# Does a coupler with constant adiabatic parameter need a length ∝ 1/gap or ∝ 1/gap²?

## Question

I model a tapered LiNbO₃ directional coupler as two lossless, forward-running modes. With their common phase removed, the amplitudes $a=(a_1,a_2)^T$ obey

$$i\frac{da}{dz}=Ha,\qquad H=\tfrac12\left[\delta(z)\,\sigma_z+K\sigma_x\right].$$

The $\sigma$ are Pauli matrices, $\delta$ is the mismatch of the propagation constants, and the constant $K>0$ is twice the coupling coefficient. The taper raises $\delta$ monotonically from $-w/2$ to $w/2$. For the model I assume $K$ = 2 mm⁻¹ and $w$ = 40 mm⁻¹.

I want the adiabatic parameter to equal $\varepsilon_0$ = 0.05 all along the taper. My length comes out proportional to $1/K^2$, but I am told that this is wrong and that it should go as $1/K$. Where is the mistake?

## Answer

Let $z$ run from $-L/2$ to $L/2$, and let a prime mean $d/dz$. The eigenvectors of $H$, the supermodes, have eigenvalues $\pm\Omega/2$, so the gap is

$$\Omega=\sqrt{\delta^2+K^2}.$$

It is smallest, $K$, at $\delta=0$ and largest, $\Omega_e=\sqrt{w^2/4+K^2}$, at the ends. Define the mixing angle by $\cos\theta=\delta/\Omega$ and $\sin\theta=K/\Omega$, with $0<\theta<\pi$. Differentiation gives $\theta'=-K\delta'/\Omega^2$, and the adiabatic parameter is

$$\varepsilon\equiv\frac{|\theta'|}{2\Omega}=\frac{K\delta'}{2\Omega^3}.\tag{1}$$

### The wrong attempt

**This derivation is wrong.** It reproduces your scaling.

1. Require $K\delta'/(2\Omega^3)=\varepsilon_0$ at every $z$.
2. "Adiabaticity is decided by the minimum gap", so put $\Omega=K$.
3. The slope is then constant, $\delta'=2\varepsilon_0K^2$.
4. Covering the range $w$ takes the length

$$L_{\rm wrong}=\frac{w}{2\varepsilon_0K^2}.\tag{2}$$

The false conclusion is that holding $\varepsilon$ constant takes 100.0 mm and costs $1/K^2$.

### The symptom

Put the slope of line 3 back into (1):

$$\varepsilon(z)=\varepsilon_0\left(\frac{K}{\Omega(z)}\right)^3.$$

This is not constant, so the result violates line 1. It meets the target at the centre and falls to 4.93 × 10⁻⁵ at the ends, a factor of 1015 too low.

A second sign is that (2) grows without bound with $w$, although the total change of the mixing angle,

$$\Delta\theta=2\arctan\frac{w}{2K},$$

stays below $\pi$. The added length goes where the supermodes turn most slowly and the gap is widest.

### The faulty line

Line 2 is at fault. Wherever $\delta\ne0$ the gap exceeds $K$, so replacing $\Omega$ by $K$ in (1) gives an upper bound,

$$\varepsilon\le\frac{\delta'}{2K^2},$$

which the attempt used as an equality. Equation (2) therefore answers another question: it is the length of a *linear* taper whose *peak* value of $\varepsilon$ is $\varepsilon_0$.

### The mended derivation

Keep the local gap. Line 1 then gives $dz=K\,d\delta/(2\varepsilon_0\Omega^3)$. Since $d(\delta/\Omega)/d\delta=K^2/\Omega^3$,

$$L_{\rm loc}=\frac{K}{2\varepsilon_0}\int_{-w/2}^{w/2}\frac{d\delta}{\Omega^3}=\frac{1}{\varepsilon_0K}\,\frac{w}{2\Omega_e}.\tag{3}$$

This tends to $1/(\varepsilon_0K)$ for $w/K\to\infty$, so the divergence is gone. Any monotonic taper with $\varepsilon\le\varepsilon_0$ has $dz\ge K\,d\delta/(2\varepsilon_0\Omega^3)$, which makes (3) the shortest length under that constraint.

Integrating from the centre gives $\cos\theta=2\varepsilon_0Kz$, or

$$\delta(z)=\frac{2\varepsilon_0K^2z}{\sqrt{1-(2\varepsilon_0Kz)^2}}.$$

This profile has the slope of the linear taper at the centre and steepens towards both ends.

To check that the light follows it, pass to the supermode amplitudes $b$ by $a=e^{-i\theta\sigma_y/2}b$:

$$ib'=\tfrac12\left(\Omega\sigma_z-\theta'\sigma_y\right)b.$$

Here $\theta'=-2\varepsilon_0\Omega$. In the variable $\phi=\int\Omega\,dz$, which advances by $\Delta\theta/(2\varepsilon_0)$ over the taper, the coefficients are constant:

$$i\frac{db}{d\phi}=\tfrac12\left(\sigma_z+2\varepsilon_0\sigma_y\right)b.$$

If one supermode is launched, Rabi's formula gives the fraction of the power that ends in the other:

$$P=\frac{4\varepsilon_0^2}{1+4\varepsilon_0^2}\,\sin^2\!\left(\frac{\sqrt{1+4\varepsilon_0^2}}{4\varepsilon_0}\,\Delta\theta\right).$$

For your parameters $P$ = 0.63 %. The prefactor bounds it by 0.99 % for any $K$ and $w$.

### The size of the error

Dividing (2) by (3) compares the two lengths at equal peak $\varepsilon$:

$$\frac{L_{\rm wrong}}{L_{\rm loc}}=\frac{\Omega_e}{K}.$$

**The slip overestimates the length by the ratio of the largest gap to the smallest.** For the model coupler, with $w$ and $\varepsilon_0$ fixed:

| Coupling | $K$ (mm⁻¹) | $L_{\rm wrong}$ (mm) | $L_{\rm loc}$ (mm) | Ratio |
|---|---|---|---|---|
| as assumed | 2 | 100.0 | 9.95 | 10.05 |
| halved | 1 | 400.0 | 19.98 | 20.02 |

Halving the minimum gap multiplies the wrong length by 4.00 and the correct one by 2.01.

The lengths $L_{\rm wrong}$ and $L_{\rm loc}$ are compared in the figure as functions of $K$, on logarithmic axes, with $w$ = 40 mm⁻¹ and $\varepsilon_0$ = 0.05 held fixed. For $K\ll w/2$ the correct length follows $1/(\varepsilon_0K)$, while the wrong one rises as $1/K^2$ when the gap shrinks. The two merge only for $K\gg w/2$, where the gap is nearly constant along the taper and putting $\Omega=K$ does no harm.

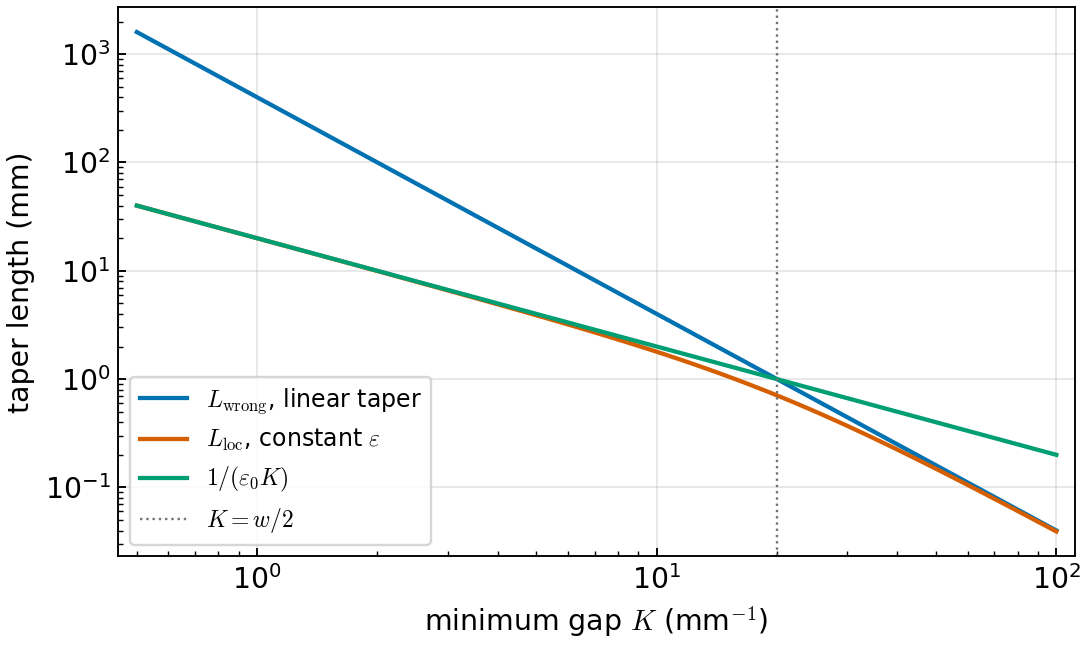

For a two-level system in time, replace $z$ by $t$ and put $d=\hbar\delta$, $D=\hbar K$ and $W=\hbar w$. The Hamiltonian is then $(d\,\sigma_z+D\sigma_x)/2$, and at the same peak $\varepsilon_0$ the run times are

$$T_{\rm loc}=\frac{\hbar}{\varepsilon_0D}\,\frac{W/2}{\sqrt{(W/2)^2+D^2}}\;\xrightarrow{\;W/D\to\infty\;}\;\frac{\hbar}{\varepsilon_0D},\qquad T_{\rm lin}=\frac{\hbar W}{2\varepsilon_0D^2}.$$

For a fixed range $W\gg D$, the local schedule costs 1/gap and the linear sweep costs 1/gap².